Student: You say that electrons can raise the transverse energy of a channelled ion. They take energy out of it. How can both be true?

Lecturer: They take it from the motion along the axis and turn a little of that motion sideways. Take helium ions of E = 3 MeV along ⟨001⟩ in silicon. The ion has mass M, speed v, momentum p and energy E = Mv²/2. Its direction makes an angle ψ with the axis. Its transverse energy is E_t = K + U, where K = E sin²ψ is the transverse kinetic energy and U is the static continuum potential, which does not vary along the axis. I write m for the electron mass, r = m/M and k = K/E = sin²ψ. The stopping power S_e is positive: it is the mean energy lost to electrons per unit path. To first order in r and k, the result is

dE_t/dz = S_e [ r(1 − τ) − K/E ].

Student: What is τ?

Lecturer: Let T be the energy given to an electron in one collision and T_m its largest possible value. Then τ = ⟨T²⟩/(T_m⟨T⟩), with averages weighted by the collision cross-section. Since 0 < T ≤ T_m, τ lies above 0 and cannot exceed 1.

Student: And where does U enter the derivation?

Lecturer: Between collisions U conserves E_t. I take each collision as sudden, so the ion's position and U stay fixed while it happens. Hence ΔE_t = ΔK, and we need the mean of ΔK.

FIRST DERIVATION: CONSERVATION LAWS AND MOMENTUM TRANSFER

Lecturer: The electron starts free and at rest and receives momentum q. Therefore T = q²/(2m). Split q into q∥ along p and q⊥ perpendicular to p. Energy conservation for the ion reads

p²/(2M) − T = |p − q|²/(2M).

Expanding the right side gives v q∥ = T + q²/(2M). Since q² = 2mT,

q∥ = (1 + r)T/v.

Student: So q is not purely sideways, even for a fast ion?

Lecturer: No. The longitudinal share of q² is

x = q∥²/q² = (1 + r)²T/(2mv²) = T/T_m, with T_m = 2mv²/(1 + r)².

The largest transfer has x = 1, a head-on collision. The sideways share is 1 − x.

Student: But "sideways" there means perpendicular to p. The channel cares about perpendicular to the axis.

Lecturer: So we project. Let the subscript t mark components perpendicular to the axis. The ion's transverse momentum becomes p_t − q_t, and

ΔK = −p_t·q_t/M + q_t²/(2M).

Average over the azimuth χ of q about p, with all azimuths equally likely. The perpendicular part of q averages to zero, so the first term becomes

−v q∥ sin²ψ = −(1 + r)Tk.

For the second term, the component along the axis is q_z = q∥ cosψ − q⊥ sinψ cosχ. Its mean square is q∥² cos²ψ + q⊥² sin²ψ/2. Subtracting this from q² gives

⟨q_t²⟩ = q∥² k + q⊥² (1 − k/2).

Now insert q∥² = 2mTx and q⊥² = 2mT(1 − x):

⟨q_t²⟩/(2M) = rT [ xk + (1 − x)(1 − k/2) ].

Student: The terms in k look messy.

Lecturer: They combine. The pieces −rk and +rxk make −r(1 − x)k, which joins −r(1 − x)k/2. Thus

⟨ΔK⟩ = T [ r(1 − x)(1 − 3k/2) − k ].

Next, sum over collisions. With electron density n and cross-section dσ, S_e = n∫T dσ. The term in Tx gives n∫T²dσ/T_m = τS_e. Per unit path s,

dE_t/ds = S_e [ r(1 − τ)(1 − 3k/2) − k ].

Student: You promised a rate per depth, and without the 3k/2.

Lecturer: Depth and path are related by dz = ds cosψ, and 1/cosψ = 1 + k/2 to first order in k. The bracket is itself of first order in r and k, so this factor adds terms of second order. The product of r and 3k/2 is of second order too. Dropping them leaves

dE_t/dz = S_e [ r(1 − τ) − K/E ].

Student: I still want a value for τ, not a symbol.

Lecturer: Take a bare ion of charge number Z = 2 and the Rutherford cross-section, dσ ∝ dT/T², between T_min and T_m. Set ε = T_min/T_m and L = ln(1/ε). The integral of T dσ is proportional to L. That of T²dσ is proportional to T_m − T_min, with the same constant. So

τ = (1 − ε)/L.

This completes the first derivation.

SECOND DERIVATION: COULOMB ORBITS AND ROTATION OF THE ION'S DIRECTION

Student: Could the sideways term be an artefact of how you projected q?

Lecturer: Then let us drop that projection and treat the collision as two changes to the ion: its energy falls, and its direction turns. The size of the turn will come from the Coulomb orbit.

Let the ion turn through a laboratory angle φ, with random azimuth χ about its old direction. The new angle ψ′ to the axis obeys

cosψ′ = cosψ cosφ + sinψ sinφ cosχ.

Square this and average over χ:

⟨sin²ψ′⟩ = 1 − cos²ψ cos²φ − sin²ψ sin²φ/2 = k + sin²φ (1 − 3k/2).

The new kinetic energy is E − T, so the mean new transverse kinetic energy is

⟨K′⟩ = (E − T)k + (E − T)sin²φ (1 − 3k/2).

Student: The first part is just slowing at a fixed direction.

Lecturer: Yes. It changes K by −Tk, the frictional cooling. The second part is the heating. The final momentum has a component perpendicular to the old p, of magnitude q⊥. Hence (E − T)sin²φ = q⊥²/(2M), and

⟨ΔK⟩ = −Tk + [q⊥²/(2M)] (1 − 3k/2).

Student: You now need q⊥, and I won't accept the conservation argument from before.

Lecturer: We get it from the orbit. Let μ = mM/(m + M) be the reduced mass and b the impact parameter. A Coulomb encounter rotates the relative velocity by an angle θ with

tan(θ/2) = b₀/b, b₀ = Ze²/(4πε₀μv²).

The attraction between ion and electron fixes the side to which the ion turns. The squares below do not depend on that side. The momentum given to the electron has the components

q∥ = μv(1 − cosθ) = 2μv b₀²/(b² + b₀²),
q⊥ = μv sinθ = 2μv b b₀/(b² + b₀²).

The electron's energy follows by adding the squares:

T = (q∥² + q⊥²)/(2m) = (2μ²v²/m) b₀²/(b² + b₀²).

Student: Summed over all impact parameters, that diverges.

Lecturer: It does, logarithmically, so the model stops at b_max = Bb₀. Per unit path there are 2πnb db encounters between b and b + db. The stopping power is

S_e = (2μ²v²n/m) ∫ 2πb b₀²/(b² + b₀²) db = (2πnμ²v²b₀²/m) ln(1 + B²).

The heating strength, the sum of q⊥²/(2M), is

H = (2μ²v²n/M) ∫ 2πb b²b₀²/(b² + b₀²)² db
= (2πnμ²v²b₀²/M) [ ln(1 + B²) − B²/(1 + B²) ].

Both integrals run from 0 to b_max. Dividing,

H/S_e = r [ 1 − B²/((1 + B²) ln(1 + B²)) ].

Student: That is not yet your τ.

Lecturer: The smallest transfer occurs at b_max and the largest at b = 0, so ε = T_min/T_m = 1/(1 + B²). Then ln(1 + B²) = L and B²/(1 + B²) = 1 − ε. Therefore H = r(1 − τ)S_e with τ = (1 − ε)/L. Adding the cooling,

dE_t/ds = H(1 − 3k/2) − S_e k = S_e [ r(1 − τ)(1 − 3k/2) − k ].

This is the same rate per path. To first order in r and k, the rate per depth is again S_e [ r(1 − τ) − K/E ].

THE CROSSOVER AND THE NUMBERS

Student: So when do electrons heat the transverse motion?

Lecturer: To this order, while K is below

K* = (1 − τ)(m/M)E = (1 − τ)mv²/2.

Above K*, friction wins. Because τ is positive, K* lies below mv²/2.

Student: Give me numbers for the helium ion.

Lecturer: With M = 4.0026 amu, mv²/2 is 411 eV and T_m is 1640 eV. For T_min the model assumes the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021). This gives L = 7.29 and τ = 0.137, hence K* = 355 eV. The matching cut-off distance is b_max = 0.134 nm.

Student: And the rate?

Lecturer: For that we need a density. Assume a uniform model density of n = 200 electrons per nm³. The stopping formula gives S_e = 92.4 eV/nm. At a point where K = 50 eV, the two terms are:

heating: +10.9 eV/µm
cooling: −1.54 eV/µm
net: +9.39 eV/µm

Keeping the terms in 3k/2 and 1/cosψ changes the net rate by a relative amount of 2.1 × 10⁻⁵. These rates belong to the model, since they rest on its density and cut-off.

Student: But K changes as the ion oscillates. Perhaps it cools on half of its path.

Lecturer: Test it against the depth of the well. Set the minimum of U to zero and assume a barrier of 100 eV for the model channel. A trapped ion has E_t below the barrier, and K = E_t − U cannot exceed E_t. The barrier is lower than K*, so K stays below K* at every point of the trapped path. At this beam energy electrons heat each trapped ion of the model in the mean, wherever it is in its oscillation.

Student: Does that survive as the ion slows down?

Lecturer: Down to a certain energy. Write τ = (1 − e^(−L))/L. This is the mean of e^(−y) over 0 < y < L, so it falls as L grows. A larger E raises T_m and L, lowers τ, and so raises K*. Conversely, K* falls as the ion slows. With the same T_min and barrier, K* equals the barrier at E = 0.873 MeV. Below that energy, a trapped ion with E_t between K* and the barrier is cooled where U is close enough to zero, because K then exceeds K*.

K* climbs with the ion energy and crosses the barrier at E = 0.873 MeV, while staying below mv²/2 over the whole range shown. Plotted against E are K* and mv²/2 for the helium ion, with T_min held at 1.12 eV and the barrier at 100 eV. Electrons heat the transverse motion where K lies below the K* curve and cool it where K lies above.

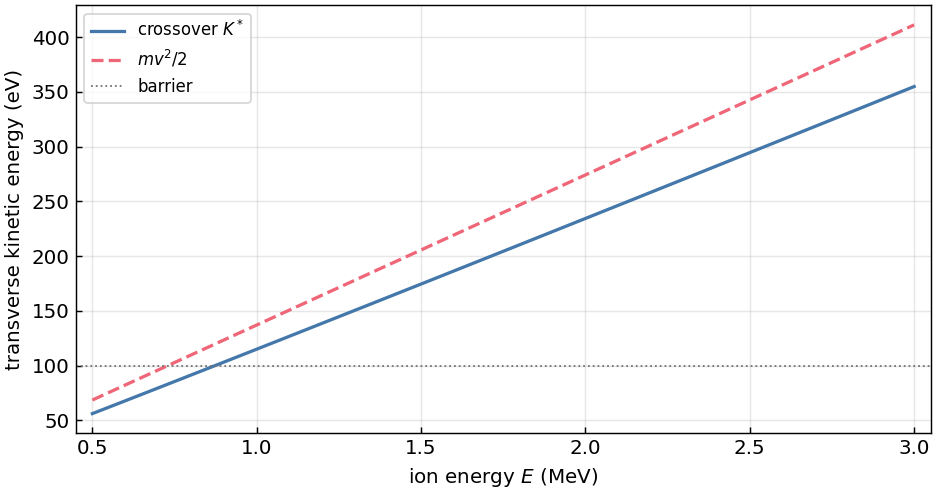

WHAT EACH ROUTE ASSUMES

Student: Which premises do the two derivations share?

Lecturer: Five:

1. The motion is non-relativistic.
2. The ion is so much faster than the target electrons that they are treated as free and at rest.
3. Collisions are independent and sudden, so U does not change during one.
4. All azimuths about p are equally likely, as they are when the electron density is uniform over the impact parameters that count.
5. The rate per depth is kept to first order in m/M and K/E.

Student: And what does the first route add?

Lecturer: Conservation of energy and momentum, with no force law until τ is evaluated. Its form with a general τ holds for any elastic cross-section that meets the shared premises and has finite ∫T dσ and ∫T²dσ. The Rutherford spectrum and the lower limit T_min enter when τ becomes (1 − ε)/L.

Student: The second route needs more, then.

Lecturer: It needs a definite force to evaluate q⊥ and T: that of a bare Coulomb charge, with classical orbits. The sums over b need a cut-off at b_max. This route separates the two effects. Loss of speed at fixed direction gives −S_e K/E, and turning of the direction gives S_e(m/M)(1 − τ).

Student: Then my first objection fails because the total energy and the transverse energy are different accounts.

Lecturer: Yes, and an ion moving along the axis shows it. With k = 0, its transverse energy rises by rT(1 − x) in a collision, while its total kinetic energy falls by T. Its longitudinal energy therefore falls by T[1 + r(1 − x)], which pays for both the electron and the transverse heating.